# Step response and $t_{90}$ of a membrane-covered amperometric sensor

**Lecturer:** Let's fix the model first. It represents a hydrogen fluoride cell behind a PTFE membrane of thickness 25 µm, with an assumed diffusivity $D$ of 10⁻⁷ cm²/s. All times we compute belong to this model.

The coordinate $x$ runs from the gas side, $x=0$, to the electrode, $x=L$. The membrane is empty at first. From $t=0$ the dissolved concentration at $x=0$ is held at $c_0$. The electrode consumes all that arrives, so $c(L,t)=0$. Diffusion is one-dimensional with constant $D$, and the current $i$ is proportional to the flux at $x=L$, with no further delay. Write $y=i/i_\text{final}$, and let $t_{90}$ be the time at which $y=9/10$.

The interlock trips at $y=9/10$, and its time budget allows 17 s for the membrane.

## The wrong attempt

**Student:** Here is my attempt, which you have already marked **wrong**. I still want to know why.

1. The slowest diffusion mode decays with the time constant $\tau=L^2/(\pi^2D)$, which is 6.33 s.
2. The current starts at zero and ends at $i_\text{final}$, so $y=1-e^{-t/\tau}$.
3. Setting $y=9/10$ gives $t_{90}=\tau\ln 10$, which is 14.6 s.

That is within the budget, so the interlock passes.

## The symptom

**Lecturer:** Calculate the area between your curve and its final value.

**Student:** That is easy:
$$\int_0^\infty(1-y)\,dt=\int_0^\infty e^{-t/\tau}\,dt=\tau=\frac{L^2}{\pi^2D}.$$

**Lecturer:** Now get the same area without assuming any shape for the curve. The steady profile is $c_s=c_0(1-x/L)$. The deficit $w=c_s-c$ obeys $w_t=Dw_{xx}$, vanishes at both faces, starts as $c_s$ and decays to zero. Let $Q(x)=\int_0^\infty w\,dt$. Integrating the diffusion equation over time gives
$$DQ''=-c_0\left(1-\frac{x}{L}\right),\qquad Q(0)=Q(L)=0,$$
and therefore
$$Q=\frac{c_0}{D}\left(\frac{Lx}{3}-\frac{x^2}{2}+\frac{x^3}{6L}\right).$$
The flux missing at the electrode, summed over time, is $-DQ'(L)=c_0L/6$. Divide by the steady flux $Dc_0/L$:
$$\int_0^\infty(1-y)\,dt=\frac{L^2}{6D}.$$
This is the time lag. Here it is 10.4 s, whereas your curve gives 6.33 s.

**Student:** Then I'll keep the exponential and set its time constant to $L^2/(6D)$. The area is right again.

**Lecturer:** The area is, but the late decay is not. Your first line correctly fixed that decay at $\tau=L^2/(\pi^2D)$. An exponential that starts from zero at $t=0$ has one adjustable number, and these two conditions demand different values of it. The shape itself has to go.

## The faulty line

**Student:** So line 2 is at fault? But the current does start at zero.

**Lecturer:** It does, and the sum of all modes has to meet that condition. You imposed it on one mode alone, which forced its amplitude to be 1. The amplitude comes from the initial profile, so let's calculate it.

## The mended derivation

**Lecturer:** Write the concentration as the steady profile plus modes that vanish at both faces:
$$c=c_0\left(1-\frac{x}{L}\right)+\sum_{n\ge1}b_n\sin\frac{n\pi x}{L}\,e^{-n^2t/\tau}.$$
The membrane is empty at $t=0$, so
$$b_n=-\frac{2c_0}{L}\int_0^L\left(1-\frac{x}{L}\right)\sin\frac{n\pi x}{L}\,dx=-\frac{2c_0}{n\pi}.$$
For $t>0$, take the flux $-D\,\partial c/\partial x$ at $x=L$, where $\cos n\pi=(-1)^n$, and divide by $Dc_0/L$:
$$y=1+2\sum_{n\ge1}(-1)^n e^{-n^2t/\tau}.$$

**Student:** The first mode has amplitude 2, then. But $1-2e^{-t/\tau}$ equals $-1$ at $t=0$. A negative current is worse than my curve!

**Lecturer:** At early times you may not drop the other modes. Poisson summation rewrites the same series, with $T=Dt/L^2$, as
$$y=\frac{2}{\sqrt{\pi T}}\sum_{k\ge0}e^{-(2k+1)^2/(4T)}.$$
Each term is positive, and as $T\to0$ the sum vanishes faster than any power of $T$. The current therefore starts at zero with zero slope. Your curve starts with slope $1/\tau$. At 2 s yours reads 27 % of the final current, and the full solution reads 0.26 %.

**Student:** Fine, but $t_{90}$ is late. May I use one mode there?

**Lecturer:** Yes, with its proper amplitude and a bound on what you drop. Setting $1-2e^{-t/\tau}=9/10$ gives $e^{-t/\tau}=1/20$, so
$$t_{90}\approx\tau\ln 20=\frac{\ln 20}{\pi^2}\,\frac{L^2}{D}.$$
The omitted terms alternate in sign and shrink, so their sum is no larger than the first of them, $2/20^4$, or 1.25 × 10⁻⁵. Solving the full series numerically gives a coefficient of 0.30352 in front of $L^2/D$, against 0.30353 from the formula.

**Student:** And where is the dead time you say I lost?

**Lecturer:** Absorb the factor 2 into the exponent:
$$1-2e^{-t/\tau}=1-e^{-(t-t_d)/\tau},\qquad t_d=\tau\ln 2.$$
The late response is your exponential, shifted later by $t_d$.

**Student:** So nothing reaches the electrode before $t_d$?

**Lecturer:** No. At $t=t_d$ the full series already gives $y=$ 0.121. The dead time $t_d$ is the offset of the late exponential, found by extending it back to $y=0$. It also differs from the time lag $L^2/(6D)$, which is an area.

**Student:** Does the series reproduce that area?

**Lecturer:** Integrate it term by term and use $\sum_{n\ge1}(-1)^n/n^2=-\pi^2/12$:
$$\int_0^\infty(1-y)\,dt=-2\tau\sum_{n\ge1}\frac{(-1)^n}{n^2}=\frac{\pi^2\tau}{6}=\frac{L^2}{6D}.$$
It agrees with the balance, so the symptom is gone.

## The size of the error

**Student:** How much did line 2 cost me?

**Lecturer:** For the model membrane:

| Quantity | Formula | Value |
|---|---|---|
| Wrong $t_{90}$ | $\tau\ln 10$ | 14.6 s |
| Mended $t_{90}$ | $\tau\ln 20$ | 19.0 s |
| Lost dead time | $\tau\ln 2$ | 4.39 s |

Your result is too short by the fraction $1-\ln 10/\ln 20$, or 23.1 %. Both times scale as $L^2/D$, so this fraction depends on neither the thickness nor the assumed diffusivity.

**Student:** The seconds do depend on them, though. With the values we chose, does the interlock still pass?

**Lecturer:** It fails. The mended $t_{90}$ exceeds the budget of 17 s, while your value fell inside it. At the moment you expected the trip, the signal stands at 80.0 % of its final value, still below the threshold.

The plot below shows both responses for the model membrane, with $L=$ 25 µm and the assumed $D=$ 10⁻⁷ cm²/s. Your exponential rises at once and crosses the trip level before the budget of 17 s runs out. The full solution stays near zero at first and crosses that level only after the budget has run out.

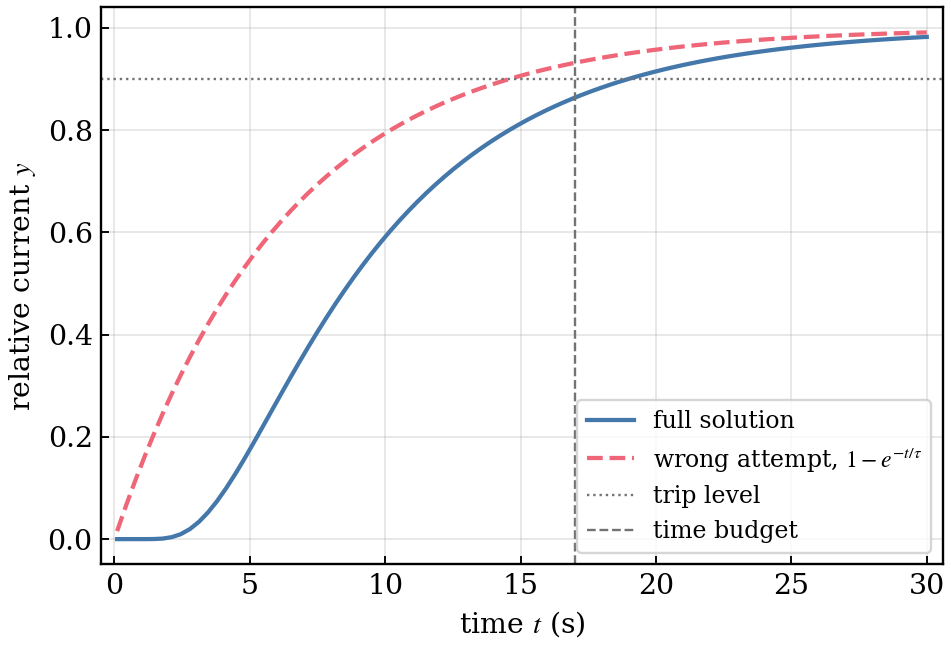

